\section{Resonance shift caused by a small fatigue crack}

A crack makes a flexure more compliant, and the lost stiffness lowers its resonance frequency. The derivation below connects crack depth to frequency in three steps: fracture mechanics gives the energy released by crack growth, the energy gives the added compliance, and the compliance gives the frequency. The result is then inverted, so that a frequency reading yields a crack depth.

\subsection{Premises and conventions}

A rigid rotor hangs on one elastic hinge, which is clamped to a rigid frame at its other end. The hinge has length $L$ along $x$, depth $W$ in the direction of bending, and width $b$ parallel to the axis of rotation. The following premises hold throughout.

\begin{enumerate}
\item The hinge is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. Rotations are small, and the hinge is free of stress when it carries no load.
\item Deformation is plane strain, so the modulus for both bending and fracture is
\begin{equation}
E'=\frac{E}{1-\nu^2}.
\end{equation}
\item An edge crack of depth $a$ runs across the full width $b$ at the middle of the hinge, $x=L/2$. Its plane is perpendicular to $x$.
\item The stress intensity factor of the crack is that of an edge-cracked strip in pure bending, with a dimensionless factor $Y$ that is constant from zero depth to depth $a$. This is the meaning of a small crack here.
\item The rotor's centre of mass lies at the middle of the undeformed hinge. Its moment of inertia about the axis through that point, parallel to the width, is $J$. The hinge has no mass and supplies all the rotational compliance.
\item A constant external moment $M_s>0$ acts on the rotor and opens the crack. The vibration adds an oscillating hinge moment of amplitude $M_v<M_s$.
\item Damping is omitted, and $a$ is fixed during one frequency reading.
\end{enumerate}

A positive moment $M$ puts the cracked face in tension. Since the total hinge moment stays between $M_s-M_v$ and $M_s+M_v$, it stays positive. The crack therefore remains open, and the hinge responds linearly over the whole cycle. Rotational compliance means rotation per unit moment, $C=\theta/M$, with angles in radians.

\subsection{The intact hinge}

The second moment of area of the rectangular cross-section is
\begin{equation}
I=b\int_{-W/2}^{W/2}y^2\,dy=\frac{bW^3}{12}.
\end{equation}
Under a moment $M$ that is uniform along the hinge, the curvature is $M/(E'I)$. Integration over the length gives the rotation $ML/(E'I)$, hence the intact compliance
\begin{equation}
C_0=\frac{L}{E'I}=\frac{12L}{E'bW^3}.
\label{eq:intact}
\end{equation}
The bending stress at the outer face is
\begin{equation}
\sigma=\frac{M(W/2)}{I}=\frac{6M}{bW^2}.
\label{eq:stress}
\end{equation}

It remains to show that the vibration really loads the hinge by a pure moment. Let the hinge carry a uniform moment $M$. A slice $dx$ at position $x$ turns everything beyond it by $M\,dx/(E'I)$, and so moves the rotor end by that angle times $L-x$. The deflection of this end is
\begin{equation}
w(L)=\int_0^L\frac{M(L-x)}{E'I}\,dx
=\frac{ML^2}{2E'I}=\frac L2\,C_0M.
\end{equation}
The crack adds a local rotation $\Delta C\,M$ at $x=L/2$, where $\Delta C$ is the added compliance still to be found. This kink acts on a lever of length $L/2$ and adds $(L/2)\Delta C\,M$ to the end deflection. The total rotation is $\theta=(C_0+\Delta C)M$, so the total deflection is $L\theta/2$.

The centre of mass is fixed to the rotor at a distance $L/2$ back from its attached end. Its displacement is therefore
\begin{equation}
w_{\mathrm{cm}}=w_{\mathrm{end}}-\frac L2\theta
=\frac L2\theta-\frac L2\theta=0.
\end{equation}
The centre of mass does not accelerate, and no net transverse force is needed. A pure moment is thus consistent with the motion of the rotor, with or without the crack.

\subsection{From stress intensity to released energy}

With the outer-face stress of Eq.~\eqref{eq:stress}, the opening-mode stress intensity factor is
\begin{equation}
K=Y\sigma\sqrt{\pi a}
=Y\frac{6M}{bW^2}\sqrt{\pi a}.
\label{eq:K}
\end{equation}
Irwin's relation for opening-mode loading in plane strain gives the energy release rate $G$, the energy released per unit of new crack area:
\begin{equation}
G=\frac{K^2}{E'}.
\label{eq:irwin}
\end{equation}
Crack area here means the area $ba$ of the crack plane, not the sum of its two faces.

The same $G$ follows from the compliance. At a fixed moment $M$, the strain energy is
\begin{equation}
U=\frac12M\theta=\frac12CM^2.
\end{equation}
The potential energy of the load is $-M\theta=-CM^2$. The total potential energy is therefore
\begin{equation}
\Pi=\frac12CM^2-CM^2=-\frac12CM^2.
\end{equation}
An advance $da$ creates the area $b\,da$. Since $G$ is the decrease of $\Pi$ per unit area at fixed load,
\begin{equation}
G=-\frac1b\left(\frac{\partial\Pi}{\partial a}\right)_M
=\frac{M^2}{2b}\frac{dC}{da}.
\label{eq:compliance}
\end{equation}

The factor $1/2$ matters. When the crack advances at fixed moment, the load does the work $M^2\,dC$. Half of it is stored as additional strain energy, and the other half is released at the crack front.

\subsection{Added compliance}

Equating Eqs.~\eqref{eq:irwin} and \eqref{eq:compliance} and solving for the derivative gives
\begin{equation}
\frac{dC}{da}=\frac{2b}{E'}\frac{K^2}{M^2}.
\end{equation}
From Eq.~\eqref{eq:K},
\begin{equation}
\frac{K^2}{M^2}=\frac{36\pi Y^2a}{b^2W^4},
\end{equation}
and therefore
\begin{equation}
\frac{dC}{da}=\frac{72\pi Y^2a}{E'bW^4}.
\end{equation}
The moment has cancelled, as it must in a linear system. At zero depth the added compliance is zero. With $s$ as the integration variable for depth,
\begin{equation}
\Delta C=\frac{72\pi Y^2}{E'bW^4}\int_0^a s\,ds
=\frac{36\pi Y^2a^2}{E'bW^4}.
\label{eq:added}
\end{equation}

The quadratic dependence has a direct origin. At a given moment, $K^2$ grows in proportion to depth, and the compliance is the accumulated effect of all depths passed by the crack. Doubling the depth multiplies the added compliance by four.

\subsection{From compliance to frequency}

Let $C=C_0+\Delta C$. The external moment turns the rotor to its equilibrium angle $\theta_s=CM_s$. With $\theta=\theta_s+\varphi$, the equation of motion becomes
\begin{equation}
J\ddot\varphi=M_s-\frac{\theta_s+\varphi}{C}
=-\frac{\varphi}{C}.
\end{equation}
The constant moment shifts the equilibrium and drops out of the vibration. The natural frequency is
\begin{equation}
f=\frac{1}{2\pi\sqrt{JC}}.
\label{eq:frequency}
\end{equation}
Let $f_0$ be the frequency of the intact hinge with the same rotor, and define the relative added compliance $q=\Delta C/C_0$. Then
\begin{equation}
\frac{f}{f_0}=\frac{1}{\sqrt{1+q}}.
\label{eq:ratio}
\end{equation}

For small $q$, the first-order expansion is $f/f_0=1-q/2$. Its error can be bounded. The second derivative of $(1+q)^{-1/2}$ is $\frac34(1+q)^{-5/2}$, which lies between 0 and $3/4$ for positive $q$. Taylor's theorem then gives
\begin{equation}
0<\frac{f-f_0}{f_0}+\frac q2<\frac38q^2.
\label{eq:bound}
\end{equation}
With $\Delta f=f-f_0$ and Eq.~\eqref{eq:added}, the first-order result is
\begin{equation}
\boxed{\frac{\Delta f}{f_0}\simeq-\frac{\Delta C}{2C_0}
=-\frac{18\pi Y^2a^2}{E'bW^4C_0}}.
\label{eq:result}
\end{equation}

For the uniform hinge, Eq.~\eqref{eq:intact} simplifies the ratio to
\begin{equation}
q=\frac{3\pi Y^2a^2}{WL},\qquad
\frac{\Delta f}{f_0}\simeq-\frac{3\pi Y^2a^2}{2WL}.
\label{eq:geometry}
\end{equation}
The modulus and the width cancel, because they scale the intact and the added compliance equally. A longer hinge dilutes the effect: its intact compliance grows with $L$, while that of the crack does not.

\subsection{Reading depth and growth from frequency}

Equation~\eqref{eq:ratio} gives $q=(f_0/f)^2-1$ without expansion. Insertion in Eq.~\eqref{eq:geometry} yields
\begin{equation}
a=\sqrt{\frac{WL}{3\pi Y^2}
\left[\left(\frac{f_0}{f}\right)^2-1\right]}.
\label{eq:inverse}
\end{equation}

If the crack grows slowly with velocity $v=da/dt$, differentiation of Eq.~\eqref{eq:ratio} gives the frequency drift
\begin{equation}
\frac{df}{dt}
=-f_0\frac{3\pi Y^2av}{WL}(1+q)^{-3/2}.
\label{eq:drift}
\end{equation}
At leading order the drift is proportional to $av$. A steady crack velocity therefore produces a drift whose magnitude grows with depth.

Humid air introduces a second possible cause of a shift. Suppose that water adsorbed on the rotor changes its moment of inertia from $J$ to $J(1+r)$. By Eq.~\eqref{eq:frequency}, the frequency ratio of an uncracked device is then $(1+r)^{-1/2}$. This equals the crack's ratio when $r=q$. One frequency reading cannot separate the two causes, so the crack reading requires the same $J$ in both measurements.

\subsection{Why the opening moment matters}

Consider the same device without the constant moment. Let the crack faces meet at zero moment and transmit compression as an intact section does. The compliance is then $C_0+\Delta C$ during the opening half of the cycle and $C_0$ during the closing half. Each half begins and ends at $\theta=0$, and each lasts $\pi\sqrt{JC}$ with its own compliance. The full period is
\begin{equation}
T=\pi\sqrt{JC_0}\left(1+\sqrt{1+q}\right),
\end{equation}
so that
\begin{equation}
\frac{1/T}{f_0}=\frac{2}{1+\sqrt{1+q}}
=1-\frac q4+O(q^2).
\end{equation}
The leading shift is half that of the open crack. Using Eq.~\eqref{eq:inverse} for such a closing crack would, at leading order, underestimate its depth by the factor $1/\sqrt2$.

\subsection{Numerical illustration: a silica flexure in humid air}

Take a model micromachined silica hinge with $L=$ 100~$\mu$m, $W=$ 10~$\mu$m and $b=$ 200~$\mu$m. The crack depth is $a=$ 200~nm. The assumed elastic parameters are $E=$ 72~GPa and $\nu=$ 0.17. The geometry factor is assumed to be $Y=$ 1.12, and the rotor's moment of inertia is assumed to be 10⁻¹⁴~kg\,m$^2$. Both frequency readings are made at the same humidity and with the same $J$.

\paragraph{Intact resonance.} The plane-strain modulus is 74.1~GPa. Equation~\eqref{eq:intact} gives $C_0=$ 80925~rad/(N\,m), and the intact frequency is $f_0=$ 5.595~kHz.

\paragraph{Crack loading.} The constant moment is 1.5 × 10⁻⁶~N\,m, and the vibration amplitude is 10⁻⁷~N\,m. The smaller amplitude keeps the total moment positive, so the open-crack formula applies. At the constant moment, the nominal bending stress is 450~MPa and the stress intensity factor is 0.400~MPa\,m$^{1/2}$.

\paragraph{Frequency shift.} Equation~\eqref{eq:added} gives $\Delta C=$ 38.3~rad/(N\,m), or $q=$ 4.73 × 10⁻⁴. The first-order formula predicts a frequency decrease of 1.323~Hz. The unexpanded Eq.~\eqref{eq:ratio} gives a decrease of 1.322~Hz. By Eq.~\eqref{eq:bound}, the two differ by less than 4.69 × 10⁻⁴~Hz.

How does the frequency decrease grow with crack depth, and how much of it would remain if the constant moment were absent and the crack closed in every cycle? The plot shows the unexpanded results for both cases, with $L=$ 100~$\mu$m, $W=$ 10~$\mu$m, $Y=$ 1.12 and $f_0=$ 5.595~kHz held fixed. Both curves steepen with depth, and at each depth the closing crack lowers the frequency by only about half as much as the open one.

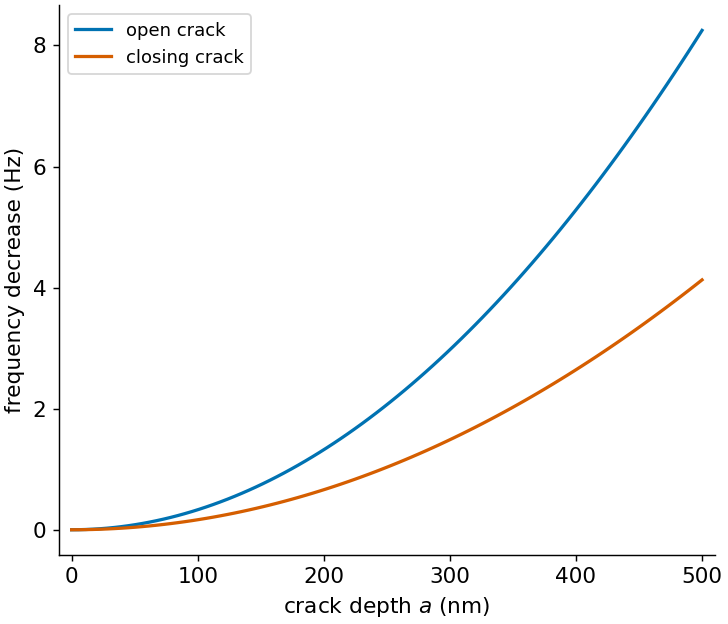

\paragraph{Slow growth.} Assume that the crack in humid air advances at 0.01~nm/s when it has this depth. Equation~\eqref{eq:drift} then gives a frequency decrease at a rate of 1.32 × 10⁻⁴~Hz/s. During one intact vibration period the crack advances by 1.79 × 10⁻⁶~nm, less than one millionth of its depth, which is consistent with treating $a$ as fixed during a cycle.

\paragraph{Control of humidity.} A relative increase of the rotor's moment of inertia by 4.73 × 10⁻⁴ would produce the same frequency decrease as the crack.